# Keeping a metal free of silicide under SiF₄, H₂ and HF

The gas is ideal, with partial pressures $p_i$ and standard pressure $p^\circ$ = 100 kPa. The solids are pure and stoichiometric, and I take their Gibbs energies as independent of pressure. The silicon activity $a_{\mathrm{Si}}$ refers to pure solid silicon at the same temperature, so $\mu_{\mathrm{Si}}=\mu^\circ_{\mathrm{Si}}+RT\ln a_{\mathrm{Si}}$.

For a silicide $\mathrm{M}_m\mathrm{Si}_b$, $\Delta_fG^\circ$ is the Gibbs energy of forming one mole of formula units from solid M and solid Si at the working temperature. I take it as negative. I weigh the metal against its silicides alone, and I ask in which direction a reaction can run, not how fast.

## Problem 1. The silicon activity of a gas

A gas contains SiF₄, H₂ and HF at known partial pressures. No solid silicon is present. Which silicon activity does the gas impose on a solid in contact with it?

**Solution.** The exchange of silicon between gas and solid is

$$\mathrm{SiF_4+2H_2=Si+4HF}.$$

Let it advance by $d\xi$ at constant temperature and total pressure. The Gibbs energy then changes at the rate

$$\Delta_rG=\mu_{\mathrm{Si}}+4\mu_{\mathrm{HF}}-\mu_{\mathrm{SiF_4}}-2\mu_{\mathrm{H_2}}.$$

I insert $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$ for each gas. HF brings four powers of $p^\circ$ and the reactants bring three, so one power is left over:

$$\Delta_rG=\Delta_rG^\circ+RT\ln\frac{a_{\mathrm{Si}}\,p_{\mathrm{HF}}^4}{p_{\mathrm{SiF_4}}\,p_{\mathrm{H_2}}^2\,p^\circ}.$$

Exchange is balanced when $\Delta_rG=0$. With $K=\exp[-\Delta_rG^\circ/(RT)]$ this gives

$$\boxed{a_{\mathrm{Si}}=K\,\frac{p_{\mathrm{SiF_4}}\,p_{\mathrm{H_2}}^2\,p^\circ}{p_{\mathrm{HF}}^4}}$$

From here on $a_{\mathrm{Si}}$ means this value, the one set by the gas. A solid whose own silicon activity is lower can take silicon from the gas. A solid whose silicon activity is higher can lose silicon to it. Pure silicon has activity 1, so it can deposit when $a_{\mathrm{Si}}>1$ and is etched when $a_{\mathrm{Si}}<1$.

## Problem 2. Pressure, dilution and HF

Starting from a given gas at fixed temperature, I make one change at a time:

- (a) I double the total pressure $P$ at fixed mole fractions.
- (b) I replace part of the gas by argon at fixed $P$, so that the mole fractions of SiF₄, H₂ and HF all fall to half.
- (c) I double the HF pressure and leave the other two partial pressures alone.

How does $a_{\mathrm{Si}}$ respond?

**Solution.** With $p_i=y_iP$ the result of Problem 1 becomes

$$a_{\mathrm{Si}}=K\,\frac{y_{\mathrm{SiF_4}}\,y_{\mathrm{H_2}}^2}{y_{\mathrm{HF}}^4}\,\frac{p^\circ}{P}.$$

(a) The activity varies as $1/P$, so it halves. The reaction turns three moles of gas into four, and compression opposes the release of silicon.

(b) The three mole fractions enter with total power $1+2-4=-1$. Halving them all doubles $a_{\mathrm{Si}}$. Dilution with argon therefore brings a metal closer to silicide formation, although it lowers the SiF₄ pressure.

(c) The fourth power of $p_{\mathrm{HF}}$ stands in the denominator, so $a_{\mathrm{Si}}$ falls to $1/16$. Of the three partial pressures, that of HF enters with the largest power.

## Problem 3. The threshold of one silicide

At which silicon activity does the pure metal M begin to be able to form $\mathrm{M}_m\mathrm{Si}_b$? I want the answer for the complete reaction with the gas, so that no intermediate deposit of silicon has to be assumed.

**Solution.** The complete reaction is

$$m\,\mathrm{M}+b\,\mathrm{SiF_4}+2b\,\mathrm{H_2}=\mathrm{M}_m\mathrm{Si}_b+4b\,\mathrm{HF}.$$

It is the sum of $b$ times the exchange reaction of Problem 1, written with pure silicon, and the formation of the silicide from the elements. Its Gibbs energy is therefore

$$\Delta G=\Delta_fG^\circ+b\,\Delta_rG^\circ+bRT\ln\frac{p_{\mathrm{HF}}^4}{p_{\mathrm{SiF_4}}\,p_{\mathrm{H_2}}^2\,p^\circ}.$$

Since $\Delta_rG^\circ=-RT\ln K$, the last two terms combine to $-bRT\ln a_{\mathrm{Si}}$. I define the threshold

$$a^*=\exp\!\left[\frac{\Delta_fG^\circ}{bRT}\right]$$

and obtain

$$\Delta G=bRT\ln\frac{a^*}{a_{\mathrm{Si}}}.$$

The silicide can form if $a_{\mathrm{Si}}>a^*$. The metal resists it if $a_{\mathrm{Si}}<a^*$. The division by $b$ matters: a formula unit with more silicon has more chemical potential terms of silicon to balance, so it is the formation energy per mole of silicon that sets the threshold.

Because $\Delta_fG^\circ<0$, the threshold lies below 1. A gas can thus be too poor in silicon to deposit the element and still be rich enough to convert the metal.

## Problem 4. Which silicide decides

M has several silicides. Show that the most metal-rich one has the lowest threshold, provided that it is stable against splitting into M and any other silicide.

**Solution.** Let silicide 1 be the most metal-rich and silicide 2 any other, so that $m_1/b_1>m_2/b_2$. Per mole of silicon, silicide 2 and metal can combine to silicide 1:

$$\frac{1}{b_2}\mathrm{M}_{m_2}\mathrm{Si}_{b_2}+\left(\frac{m_1}{b_1}-\frac{m_2}{b_2}\right)\mathrm{M}=\frac{1}{b_1}\mathrm{M}_{m_1}\mathrm{Si}_{b_1}.$$

The coefficient of M is positive. The pure metal has zero formation energy, so the Gibbs energy of this step is

$$\frac{\Delta_fG^\circ_1}{b_1}-\frac{\Delta_fG^\circ_2}{b_2}.$$

Stability of silicide 1 against the reverse step requires this difference to be negative. Dividing by $RT$ and taking the exponential gives $a_1^*<a_2^*$.

If the gas stays below $a_1^*$, it stays below every other threshold too. Each silicide then has a positive $\Delta G$ of formation from metal and gas, and so has any mixture of silicides. One comparison is enough:

$$\boxed{a_{\mathrm{Si}}<\exp\!\left[\frac{\Delta_fG^\circ_1}{b_1RT}\right]\quad\Rightarrow\quad\text{no silicide forms}}$$

A second consequence will be needed below. As long as metal remains, any other silicide can lower the Gibbs energy by reacting with it to silicide 1. The equilibrium partner of leftover metal is therefore silicide 1.

## Problem 5. The window in HF pressure

The pressures of SiF₄ and H₂ are fixed. Translate the criterion into limits for $p_{\mathrm{HF}}$, and compare the limit for silicide with the limit for deposition of silicon.

**Solution.** I write $a^*$ for the threshold of the deciding silicide and set $a_{\mathrm{Si}}=a^*$ in Problem 1. This gives the silicide limit

$$p_s=\left[\frac{K\,p_{\mathrm{SiF_4}}\,p_{\mathrm{H_2}}^2\,p^\circ}{a^*}\right]^{1/4}.$$

Setting $a_{\mathrm{Si}}=1$ gives the deposition limit

$$p_d=\left[K\,p_{\mathrm{SiF_4}}\,p_{\mathrm{H_2}}^2\,p^\circ\right]^{1/4}.$$

Since $a^*<1$, $p_s$ is the larger of the two, and there are three ranges:

- $p_{\mathrm{HF}}>p_s$: the metal stays free of silicide.
- $p_d<p_{\mathrm{HF}}<p_s$: silicide can form, but elemental silicon cannot deposit.
- $p_{\mathrm{HF}}<p_d$: elemental silicon can deposit, and the metal can also form silicide.

The ratio of the limits is

$$\frac{p_s}{p_d}=(a^*)^{-1/4}=\exp\!\left[-\frac{\Delta_fG^\circ}{4bRT}\right].$$

Neither $K$ nor the pressures of SiF₄ and H₂ appear in it. Changing the feed shifts both limits by the same factor and cannot make them cross. Hence no choice of these pressures lets silicon deposit while bare M is stable against silicide.

## Problem 6. A sealed gas that makes its own HF

A rigid vessel at constant temperature holds SiF₄ at pressure $p_1$ and H₂ at pressure $p_2$, without HF, over an excess of M. At which HF pressure does the uptake of silicon end?

**Solution.** Each mole of silicon taken up consumes one mole of SiF₄ and two of H₂, and releases four of HF. At fixed volume and temperature the pressures follow the amounts:

$$p_{\mathrm{SiF_4}}=p_1-\frac{p_{\mathrm{HF}}}{4},\qquad p_{\mathrm{H_2}}=p_2-\frac{p_{\mathrm{HF}}}{2}.$$

Metal is left over, so by Problem 4 the final state contains M and its most metal-rich silicide, and $a_{\mathrm{Si}}=a^*$. I calculate $p_s$ from the initial pressures $p_1$ and $p_2$ and write $p_{\mathrm{HF}}=z\,p_s$. Dividing the final condition by the one that defines $p_s$ leaves

$$z^4=\left(1-\frac{z\,p_s}{4p_1}\right)\left(1-\frac{z\,p_s}{2p_2}\right)^2.$$

As $z$ grows from 0, the left side rises from 0 and the right side falls from 1 until a reactant is exhausted. They meet once, at some $z<1$. The gas therefore stops the conversion at an HF pressure below the $p_s$ of the initial feed, because the reactants have been partly consumed.

## Problem 7. Mo against Mo₃Si at 900 K

A molybdenum film is held at 900 K in 100 Pa of SiF₄ and 50 kPa of H₂, with argon as the remainder. I treat a model of this film with the following assumed Gibbs energies at that temperature: $\Delta_rG^\circ$ = 370 kJ/mol for the exchange reaction, and for the silicides −120 kJ/mol (Mo₃Si), −310 kJ/mol (Mo₅Si₃) and −130 kJ/mol (MoSi₂), each per mole of formula units. The numbers below belong to this model.

- (a) Which silicide decides, and at which activity?
- (b) Is the film safe at HF pressures of 1 Pa and 10 Pa?
- (c) Does the answer at the higher HF pressure survive an assumed error of 10 kJ/mol in both $\Delta_rG^\circ$ and $\Delta_fG^\circ(\mathrm{Mo_3Si})$?
- (d) What happens if the same SiF₄ and H₂ are sealed in over excess metal without HF?

**Solution.** (a) Problem 3 gives these thresholds:

| Silicide | $b$ | $\Delta_fG^\circ/b$ (kJ per mol Si) | $a^*$ |
|---|---|---|---|
| Mo₃Si | 1 | −120 | 1.09 × 10⁻⁷ |
| Mo₅Si₃ | 3 | −103 | 1.01 × 10⁻⁶ |
| MoSi₂ | 2 | −65 | 1.69 × 10⁻⁴ |

Mo₃Si has the lowest threshold and decides. The stability condition of Problem 4 is met as well. For example, $\mathrm{Mo_5Si_3+4Mo=3Mo_3Si}$ has a Gibbs energy of −50 kJ/mol. Ranking by energy per formula unit would have picked Mo₅Si₃ instead.

(b) The equilibrium constant is $K$ = 3.36 × 10⁻²². The limits of Problem 5 are $p_s$ = 2.97 Pa and $p_d$ = 0.0538 Pa, a ratio of 55.1. For the two HF pressures I find:

| $p_{\mathrm{HF}}$ (Pa) | $a_{\mathrm{Si}}$ | $\Delta G$ of forming Mo₃Si (kJ/mol) | Result |
|---|---|---|---|
| 1 | 8.40 × 10⁻⁶ | −32.5 | Mo₃Si can form, Si cannot deposit |
| 10 | 8.40 × 10⁻¹⁰ | 36.4 | Mo stays free of silicide |

At the lower HF pressure the gas would etch pure silicon, and yet it can convert molybdenum. The absence of a silicon deposit is therefore no proof that the metal is safe.

The comparison of $a_{\mathrm{Si}}$ with the two thresholds in (b) is plotted against the HF pressure, at 900 K with 100 Pa of SiF₄ and 50 kPa of H₂. The falling line crosses the activity of pure silicon at $p_d$ = 0.0538 Pa and the threshold of Mo₃Si at $p_s$ = 2.97 Pa. Between the two crossings silicide can form although silicon cannot deposit.

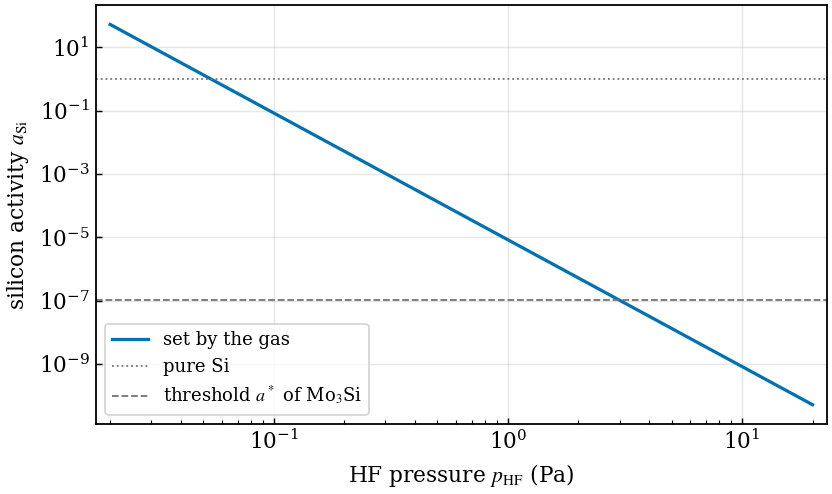

(c) With $b=1$, the logarithm of the silicide limit is

$$\ln\frac{p_s}{p^\circ}=\frac14\left[\ln\frac{p_{\mathrm{SiF_4}}\,p_{\mathrm{H_2}}^2}{(p^\circ)^3}-\frac{\Delta_rG^\circ+\Delta_fG^\circ}{RT}\right].$$

The unfavourable error is one that makes both energies lower than assumed. If each is lower by $\delta$, $p_s$ grows by the factor $\exp[2\delta/(4RT)]$, here 1.95. The limit moves to 5.79 Pa. It remains below 10 Pa, so the answer survives.

(d) The equation of Problem 6 gives $z$ = 0.9981. The uptake of silicon ends at an HF pressure of 2.96 Pa, after 0.740 % of the SiF₄ has been consumed. The sealed gas ends at the threshold with some Mo₃Si already formed. To keep the film free of silicide from the start, the feed itself must carry HF above $p_s$:

$$p_{\mathrm{HF}}>\left[K\,p_{\mathrm{SiF_4}}\,p_{\mathrm{H_2}}^2\,p^\circ\right]^{1/4}\exp\!\left[-\frac{\Delta_fG^\circ(\mathrm{Mo_3Si})}{4RT}\right],$$

which for this model film means more than 2.97 Pa.